**Student:** Two charges in a dielectric interact more weakly by a factor $1/\varepsilon$. Why can't I divide the energy-transfer coupling of two molecules by the permittivity and be done?

**Lecturer:** That rule says neither at which frequency to take the permittivity nor what the cavities that hold the molecules do to the field. We will derive both from four premises, in SI units.

1. The donor D and the acceptor A are two-level molecules with a common transition frequency $\omega$, in which all level shifts are counted. They do not overlap and exchange no electrons.
2. They interact with each other and with the solvent through their transition densities $\rho_X(\mathbf r)$, $X=D,A$. These are the matrix elements of the charge density between the ground and excited states of the dissolved molecules, and we take them real. The transition dipoles are $\boldsymbol\mu_X=\int\mathbf r\,\rho_X\,d^3r$.
3. The solvent is a set of harmonic polarisation modes, coupled linearly to charge. None is resonant with $\omega$, and the couplings are small compared with the energy gaps, so we work to first order in the direct interaction and second order in the solute–solvent coupling.
4. At frequency $\omega$ the modes respond as a local, isotropic, nonmagnetic, transparent continuum of relative permittivity $\varepsilon=n^2>1$, where $n$ is the refractive index. Inside the cavities the relative permittivity is 1, which is what "empty" will mean. Cavity sizes and separations are small compared with the wavelength, so the fields obey electrostatics.

## The two terms of the coupling

**Student:** The coupling is a quantum matrix element, and a permittivity is a classical quantity. How does one get into the other?

**Lecturer:** Through the modes. Let mode $k$ have frequency $\omega_k$, annihilation operator $b_k$ and coordinate $Q_k=b_k+b_k^\dagger$, and let it create the electrostatic potential $u_k(\mathbf r)Q_k$, with $u_k$ real. With $\sigma_X=|X^*\rangle\langle X|+|X\rangle\langle X^*|$, the premises give

$$H=\hbar\omega\sum_X|X^*\rangle\langle X^*|+\sum_k\hbar\omega_k b_k^\dagger b_k+V_{\rm Coulomb}\,\sigma_D\sigma_A+\sum_{X,k}\lambda_{Xk}\,\sigma_XQ_k ,$$

where $\lambda_{Xk}=\int\rho_Xu_k\,d^3r$ and

$$V_{\rm Coulomb}=\iint\frac{\rho_A(\mathbf r)\,\rho_D(\mathbf r')}{4\pi\varepsilon_0|\mathbf r-\mathbf r'|}\,d^3r\,d^3r'. \tag{1}$$

The coupling $V$ is the effective matrix element between $|D^*A\rangle$ and $|DA^*\rangle$, both with the modes unexcited and both of energy $\hbar\omega$. In first order it is $V_{\rm Coulomb}$.

In second order each mode offers two paths. The donor can drop to its ground state and create a quantum, which the acceptor then absorbs; the intermediate energy is $\hbar\omega_k$. Or the acceptor can be excited while creating a quantum, which the donor absorbs as it drops; the intermediate energy is $2\hbar\omega+\hbar\omega_k$. Each path contributes $\lambda_{Dk}\lambda_{Ak}$ divided by the initial minus the intermediate energy. We call the sum $V_{\rm explicit}$, because the solvent appears in it explicitly:

$$V_{\rm explicit}=\sum_k\frac{\lambda_{Dk}\lambda_{Ak}}{\hbar}\left[\frac1{\omega-\omega_k}-\frac1{\omega+\omega_k}\right]=-\sum_k\frac{2\omega_k\,\lambda_{Dk}\lambda_{Ak}}{\hbar(\omega_k^2-\omega^2)}. \tag{2}$$

**Student:** That is worse than before. I know none of the $\omega_k$ or $u_k$.

**Lecturer:** They combine into one classical response. Drive the solvent with the classical density $\rho_D\cos\omega\tau$, where $\tau$ is time. The Heisenberg equations for $b_k$ and $b_k^\dagger$ combine into

$$\ddot Q_k+\omega_k^2Q_k=-\frac{2\omega_k\lambda_{Dk}}{\hbar}\cos\omega\tau ,$$

whose forced solution is $Q_k=-2\omega_k\lambda_{Dk}\cos\omega\tau/[\hbar(\omega_k^2-\omega^2)]$. The solvent's potential $\sum_ku_kQ_k$, called the reaction potential, therefore has the amplitude $\int G(\mathbf r,\mathbf r')\rho_D(\mathbf r')\,d^3r'$, with

$$G(\mathbf r,\mathbf r')=-\sum_k\frac{2\omega_k\,u_k(\mathbf r)\,u_k(\mathbf r')}{\hbar(\omega_k^2-\omega^2)}. \tag{3}$$

Comparison with (2) gives

$$V_{\rm explicit}=\iint\rho_A(\mathbf r)\,G(\mathbf r,\mathbf r')\,\rho_D(\mathbf r')\,d^3r\,d^3r'. \tag{4}$$

By premise 4, we can find $G$ from the electrostatics of a dielectric with cavities. Wherever $V_{\rm Coulomb}\neq0$ we define the screening factor $s$ by

$$V=V_{\rm Coulomb}+V_{\rm explicit}=s\,V_{\rm Coulomb}. \tag{5}$$

**Student:** Polarisation energies carry a factor $1/2$. Haven't you lost it?

**Lecturer:** No. Equation (2) produced none, and the energy you have in mind agrees with that. In $\tfrac12\iint\rho\,G\rho$, put $\rho=\rho_D+\rho_A$. The kernel (3) is symmetric, so the two cross terms are equal and add up to (4). The half stays with the self terms.

**Student:** And why $n^2$? The molecules sit in the solvent long enough for it to equilibrate, so I would use the static permittivity.

**Lecturer:** The source in (4) is a transition density, which oscillates at $\omega$. Each term of (3) equals its static value multiplied by

$$\frac{\omega_k^2}{\omega_k^2-\omega^2}.$$

This tends to 1 for $\omega_k/\omega\to\infty$ and to 0 for $\omega_k/\omega\to0$. Fast modes follow the transition density in full, and slow modes drop out of the coupling, however much they contribute to the static permittivity. That is the non-equilibrium condition: the permittivity in $G$ is the one at the transition frequency, $n^2$.

## One spherical cavity

**Lecturer:** Take an empty sphere of radius $a$, with the origin at its centre. A source inside produces, between itself and the wall, a sum of multipole potentials $q\,r^{-l-1}P_l(\cos\theta)$, where $P_l$ is a Legendre polynomial and $q$ a constant. The solvent's contribution obeys Laplace's equation on either side of the wall, is regular at the centre and decays at infinity. For each $l$ we therefore write

$$\phi_{\rm in}=\left(\frac{q}{r^{l+1}}+\alpha\,r^l\right)P_l,\qquad \phi_{\rm out}=\frac{\beta}{r^{l+1}}\,P_l .$$

Continuity of the potential and of the normal displacement at $r=a$ gives

$$q+\alpha a^{2l+1}=\beta,\qquad -(l+1)q+l\,\alpha a^{2l+1}=-\varepsilon(l+1)\beta .$$

Substituting the first equation into the second yields

$$\alpha=-\frac{g_l\,q}{a^{2l+1}},\qquad \beta=\frac{(2l+1)\,q}{(l+1)\varepsilon+l},\qquad g_l=\frac{(l+1)(\varepsilon-1)}{(l+1)\varepsilon+l}. \tag{6}$$

A point dipole at the centre has $l=1$. Its field outside is thus its vacuum field multiplied by $3/(2\varepsilon+1)$.

**Student:** That is already different from $1/\varepsilon$. Is it your $s$?

**Lecturer:** It is one of two factors, because the field must also enter the acceptor's cavity. Put an empty sphere into a field that is uniform and equal to $E_0$ far away:

$$\phi_{\rm out}=\left(-E_0r+\frac{C}{r^2}\right)\cos\theta,\qquad\phi_{\rm in}=-E_{\rm in}\,r\cos\theta .$$

The same two boundary conditions read $E_{\rm in}=E_0-C/a^3$ and $E_{\rm in}=\varepsilon(E_0+2C/a^3)$. Eliminating $C$ gives

$$E_{\rm in}=fE_0,\qquad f=\frac{3\varepsilon}{2\varepsilon+1}=\frac{3n^2}{2n^2+1}, \tag{7}$$

and $C=(1-f)a^3E_0$. We call $f$ the cavity factor. The outgoing factor $3/(2\varepsilon+1)$ is $f/\varepsilon$.

## Distant dipoles in separate spheres

**Lecturer:** Now make each molecule a point dipole at the centre of its own sphere, with radii $a_D$ and $a_A$ and with the centres a distance $R$ apart. A point dipole has $\rho_X=-\boldsymbol\mu_X\cdot\nabla\delta(\mathbf r-\mathbf r_X)$, so integration by parts gives $\int\rho_X\phi\,d^3r=\boldsymbol\mu_X\cdot\nabla\phi(\mathbf r_X)$ for a potential $\phi$. Applying this twice in (1) gives

$$V_{\rm Coulomb}=\frac{\kappa\,\mu_D\mu_A}{4\pi\varepsilon_0R^3},\qquad \kappa=\mathbf e_D\cdot\mathbf e_A-3(\mathbf e_D\cdot\mathbf e_R)(\mathbf e_A\cdot\mathbf e_R), \tag{8}$$

where the unit vectors point along the two dipoles and along the line of centres.

By (1) and (4), $V$ is $-\boldsymbol\mu_A\cdot\mathbf E$, with $\mathbf E$ the total field that the donor causes at the acceptor's centre. The vacuum field is multiplied by $f/n^2$ on leaving the first sphere and by $f$ on entering the second. Hence

$$s_{\rm sep}=\frac{f^2}{n^2}=\frac{9n^2}{(2n^2+1)^2}. \tag{9}$$

**Student:** You treated the donor's field as uniform over the second sphere, and you ignored that each sphere disturbs the other.

**Lecturer:** Expand the donor's potential about the acceptor's centre. The nonuniform parts vary as $r^l$ with $l\ge2$. A sphere does not mix different $l$, so they keep that form inside and have no gradient at the centre.

Your second objection is why we need distant spheres. The constant $C$ shows that a sphere in a field $E_0$ sends a field of order $E_0a^3/R^3$ to the other sphere. A round trip between them therefore brings a factor of order $a_D^3a_A^3/R^6$, and higher multipoles bring higher powers of $1/R$. Equation (9) is the limit $a_D/R\to0$, $a_A/R\to0$.

**Student:** So what happened to Förster's factor $1/n^2$?

**Lecturer:** It is the result for dipoles embedded directly in the dielectric with no cavity, where Coulomb's law is divided by $n^2$. Shrinking our spheres does not recover it, since (9) contains no radius. For $n>1$ we have $f>1$, and also

$$1-s_{\rm sep}=\frac{(4n^2-1)(n^2-1)}{(2n^2+1)^2}>0 .$$

Thus $1/n^2<s_{\rm sep}<1$. The solvent weakens this coupling, but by less than Förster's factor says.

## The rate in terms of spectra

**Student:** The rate goes as $V^2$. Then it contains $f^4/n^4$, and Förster's rate formula with its $n^{-4}$ must be wrong by $f^4$.

**Lecturer:** That formula is written in terms of spectra, and the spectra contain $f$ too. To show it, we give the transitions line shapes and add some premises. The donor is vibrationally relaxed before transfer. The two molecules are broadened independently, and their transition dipoles do not depend on the nuclear coordinates. The coupling is small compared with the line widths in energy, so that Fermi's golden rule applies. Finally, $n$ is constant across the bands.

Let $L_D(\omega)$ be the donor's emission line shape and $L_A(\omega)$ the acceptor's absorption line shape, each normalised to $\int L\,d\omega=1$. Energy conservation picks out equal frequencies, and the golden rule gives

$$k_{\rm ET}=\frac{2\pi}{\hbar^2}V^2\int L_DL_A\,d\omega=\frac{\kappa^2f^4\mu_D^2\mu_A^2}{8\pi\varepsilon_0^2\hbar^2n^4R^6}\int L_DL_A\,d\omega . \tag{10}$$

Now let each molecule, alone in its sphere in the same medium, interact with light. The sphere is small compared with the wavelength, so by (7) the molecule feels $f$ times the macroscopic field of the wave.

Take emission first. In a quantisation volume $\mathcal V$ of the medium, the squared one-photon matrix element of the electric field is $\hbar\omega/(2\varepsilon_0n^2\mathcal V)$. With two polarisations and wave number $n\omega/c$, there are $\mathcal Vn^3\omega^3/(3\pi^2c^3)$ modes below $\omega$, or $\mathcal Vn^3\omega^2/(\pi^2c^3)$ per unit angular frequency. The squared cosine between dipole and polarisation averages to $1/3$. The radiative rate per unit angular frequency is then

$$\Gamma_D(\omega)=\frac{2\pi}{\hbar^2}\,\frac{f^2\mu_D^2}{3}\,\frac{\hbar\omega}{2\varepsilon_0n^2\mathcal V}\,\frac{\mathcal Vn^3\omega^2}{\pi^2c^3}\,L_D=\frac{n\,f^2\mu_D^2\,\omega^3}{3\pi\varepsilon_0\hbar c^3}\,L_D . \tag{11}$$

For absorption, a wave $E_0\cos\omega\tau$ excites a randomly oriented acceptor at the golden-rule rate $\pi f^2\mu_A^2E_0^2L_A/(6\hbar^2)$. Its intensity is $n\varepsilon_0cE_0^2/2$. The cross section is $\hbar\omega$ times the rate, divided by the intensity:

$$\sigma_{\rm abs}(\omega)=\frac{\pi\,f^2\mu_A^2\,\omega}{3n\,\varepsilon_0\hbar c}\,L_A . \tag{12}$$

**Student:** Those contain further powers of $n$. Won't they spoil the $n^{-4}$?

**Lecturer:** One has $n$ and the other $1/n$, so they cancel in the product:

$$\Gamma_D\,\sigma_{\rm abs}=\frac{f^4\mu_D^2\mu_A^2\,\omega^4}{9\varepsilon_0^2\hbar^2c^4}\,L_DL_A .$$

This contains the same combination $f^4\mu_D^2\mu_A^2L_DL_A$ as (10). Eliminating it gives

$$k_{\rm ET}=\frac{9c^4\kappa^2}{8\pi\,n^4R^6}\int\frac{\Gamma_D(\omega)\,\sigma_{\rm abs}(\omega)}{\omega^4}\,d\omega . \tag{13}$$

This is Förster's formula. The cavity factors have been absorbed into the spectra, and $n^{-4}$ remains.

**Student:** Then which screening factor should I use?

**Lecturer:** The one that matches your dipoles. The dipole strengths that (11) and (12) extract from spectra in the medium are $m_X^2$, with $m_X=f\mu_X$. The same coupling can be written in two ways:

$$V=s_{\rm sep}\,\frac{\kappa\,\mu_D\mu_A}{4\pi\varepsilon_0R^3}=\frac1{n^2}\,\frac{\kappa\,m_Dm_A}{4\pi\varepsilon_0R^3}.$$

Dipoles computed from the transition densities go with $s_{\rm sep}$, and dipoles taken from those spectra go with $1/n^2$. Combining $m_X$ with $s_{\rm sep}$ counts the cavities twice and makes the rate too large by $f^4$.

## Two molecules in a common cavity

**Student:** Suppose the molecules are so close that no solvent fits between them. Does (9) survive?

**Lecturer:** Its premise of separate, distant spheres is gone, but (4) and (5) still hold. Put both dipoles into one empty sphere of radius $a$. For $r>r'$, a unit charge at $\mathbf r'$ has the vacuum potential $\sum_l r'^{\,l}P_l(\cos\gamma)/(4\pi\varepsilon_0r^{l+1})$, where $\gamma$ is the angle between $\mathbf r$ and $\mathbf r'$. Applying (6) term by term gives

$$G(\mathbf r,\mathbf r')=-\frac1{4\pi\varepsilon_0}\sum_{l=0}^\infty g_l\,\frac{r^lr'^{\,l}}{a^{2l+1}}\,P_l(\cos\gamma). \tag{14}$$

For point dipoles, (4) becomes $V_{\rm explicit}=(\boldsymbol\mu_A\cdot\nabla)(\boldsymbol\mu_D\cdot\nabla')G$. Place the acceptor at $z=d$ and the donor at $z'=-d$, so that $R=2d$, and let both dipoles have size $\mu$ and the same direction. Define $t=d^2/a^2<1$.

First let the dipoles lie side by side, along $x$, so that $\kappa=1$. With $\mathbf r=(x,0,d)$ and $\mathbf r'=(x',0,-d)$ we have $\cos\gamma=(xx'-d^2)/(rr')$. The lengths $r$ and $r'$ have no terms linear in $x$ or $x'$, so the mixed derivative at $x=x'=0$ comes from the product $xx'$:

$$\partial_x\partial_{x'}\!\left[r^lr'^{\,l}P_l\right]=d^{2l-2}P_l'(-1)=\frac{l(l+1)}2\,(-d^2)^{l-1}.$$

Next let them lie head to tail, along $z$, so that $\kappa=-2$. On the axis $r^lr'^{\,l}P_l=(zz')^l$, whose mixed derivative is $l^2(-d^2)^{l-1}$.

In both arrangements the $l=0$ term drops out, and

$$V_{\rm explicit}=-\frac{\mu^2S}{4\pi\varepsilon_0a^3}, \tag{15}$$

where $S$ is, for the side-by-side ($\perp$) and head-to-tail ($\parallel$) cases,

$$S_\perp=\sum_{l=1}^\infty g_l\,\frac{l(l+1)}2\,(-t)^{l-1},\qquad S_\parallel=\sum_{l=1}^\infty g_l\,l^2\,(-t)^{l-1}. \tag{16}$$

Both series converge for $t<1$, because $0<g_l<1$. Dividing (15) by (8) gives

$$s_\perp=1-\frac{R^3}{a^3}\,S_\perp,\qquad s_\parallel=1+\frac{R^3}{2a^3}\,S_\parallel . \tag{17}$$

**Student:** The second one looks larger than 1, which would be no screening at all. But the series alternate, so how do you know their signs?

**Lecturer:** Turn them into integrals. With $\nu=\varepsilon/(\varepsilon+1)$,

$$g_l=\frac{\varepsilon-1}{\varepsilon+1}\left[1+\frac1{(\varepsilon+1)(l+\nu)}\right],\qquad\frac1{l+\nu}=\int_0^1w^{\nu+l-1}\,dw .$$

Differentiating the geometric series gives

$$h_\perp(y)=\sum_{l\ge1}\frac{l(l+1)}2(-y)^{l-1}=\frac1{(1+y)^3},\qquad h_\parallel(y)=\sum_{l\ge1}l^2(-y)^{l-1}=\frac{1-y}{(1+y)^3}.$$

These series converge uniformly for $0\le y\le t$, so we may exchange sum and integral. In either arrangement,

$$S=\frac{\varepsilon-1}{\varepsilon+1}\left[h(t)+\frac1{\varepsilon+1}\int_0^1w^\nu\,h(tw)\,dw\right]. \tag{18}$$

Both functions $h$ are positive for $0\le y<1$, so $S>0$ and $V_{\rm explicit}<0$. A negative term reduces the positive side-by-side coupling and enlarges the magnitude of the negative head-to-tail coupling. Hence $s_\perp<1<s_\parallel$. In a common cavity $s$ depends on distance and orientation, so the one-molecule factors $f$ contained in the monomer spectra cannot account for it.

## A model ethylene dimer in water

**Student:** How far apart are these prescriptions in numbers?

**Lecturer:** Take a model of a face-to-face ethylene dimer in water. All its parameters are assumed, and the results belong to the model. Each molecule is a point transition dipole of 4 debye along its C=C axis. The two axes are parallel, with centres 0.5 nm apart, placed symmetrically in a common sphere of radius 0.6 nm. The water is a continuum with $n^2$ = 1.8 at the transition frequency and a static permittivity of 80.

This is the side-by-side case, with $t$ = 0.174. Equation (8) gives $V_{\rm Coulomb}$ = 79.9 meV. The series (16), or equally the integral (18), gives $S_\perp$ = 0.223, and (15) then gives $V_{\rm explicit}$ = −10.3 meV. The table compares their sum with what the other prescriptions would give for the same dipoles $\mu$.

| Prescription | $s$ | $V$ (meV) |
|---|---|---|
| Common cavity, (17) with $\varepsilon=n^2$ | 0.871 | 69.6 |
| Separate-sphere formula (9) | 0.766 | 61.2 |
| No cavity, $1/n^2$ | 0.556 | 44.4 |
| Common cavity, static permittivity in place of $n^2$ | 0.648 | 51.8 |

Each of the last three rows underestimates the model's coupling. The second treats the molecules as if they were distant and had solvent between them, the third omits the cavity, and the fourth lets the slow modes follow the transition density. With the common cavity and the permittivity at the transition frequency, the model dimer has $s$ = 0.871 and $V$ = 69.6 meV.

Could any single factor serve at other separations and orientations? The plot shows (17) against $R$ in the same sphere, with $a$ = 0.6 nm and $n^2$ = 1.8: $s_\parallel$ stays above 1, while $s_\perp$ falls as the dipoles approach the wall and crosses the separate-sphere value, so neither $s_{\rm sep}$ nor $1/n^2$ can stand in for them. With the static permittivity of 80 in place of $n^2$, $s_\perp$ comes out too small throughout, and the error grows with $R$.

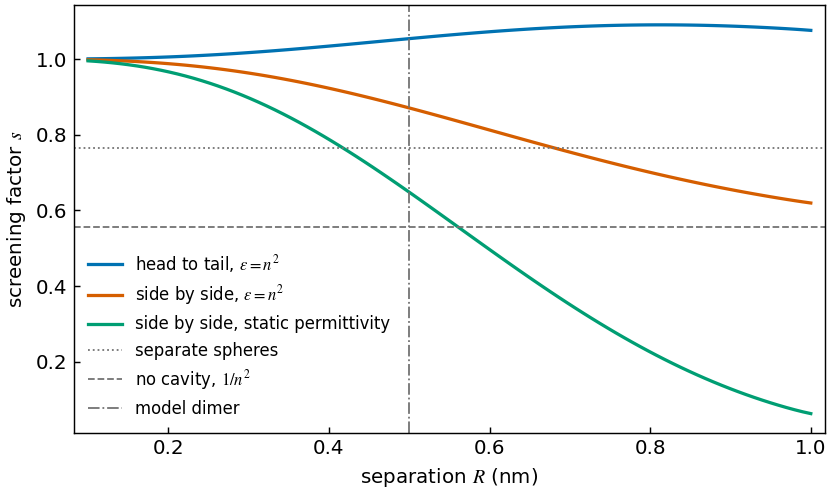

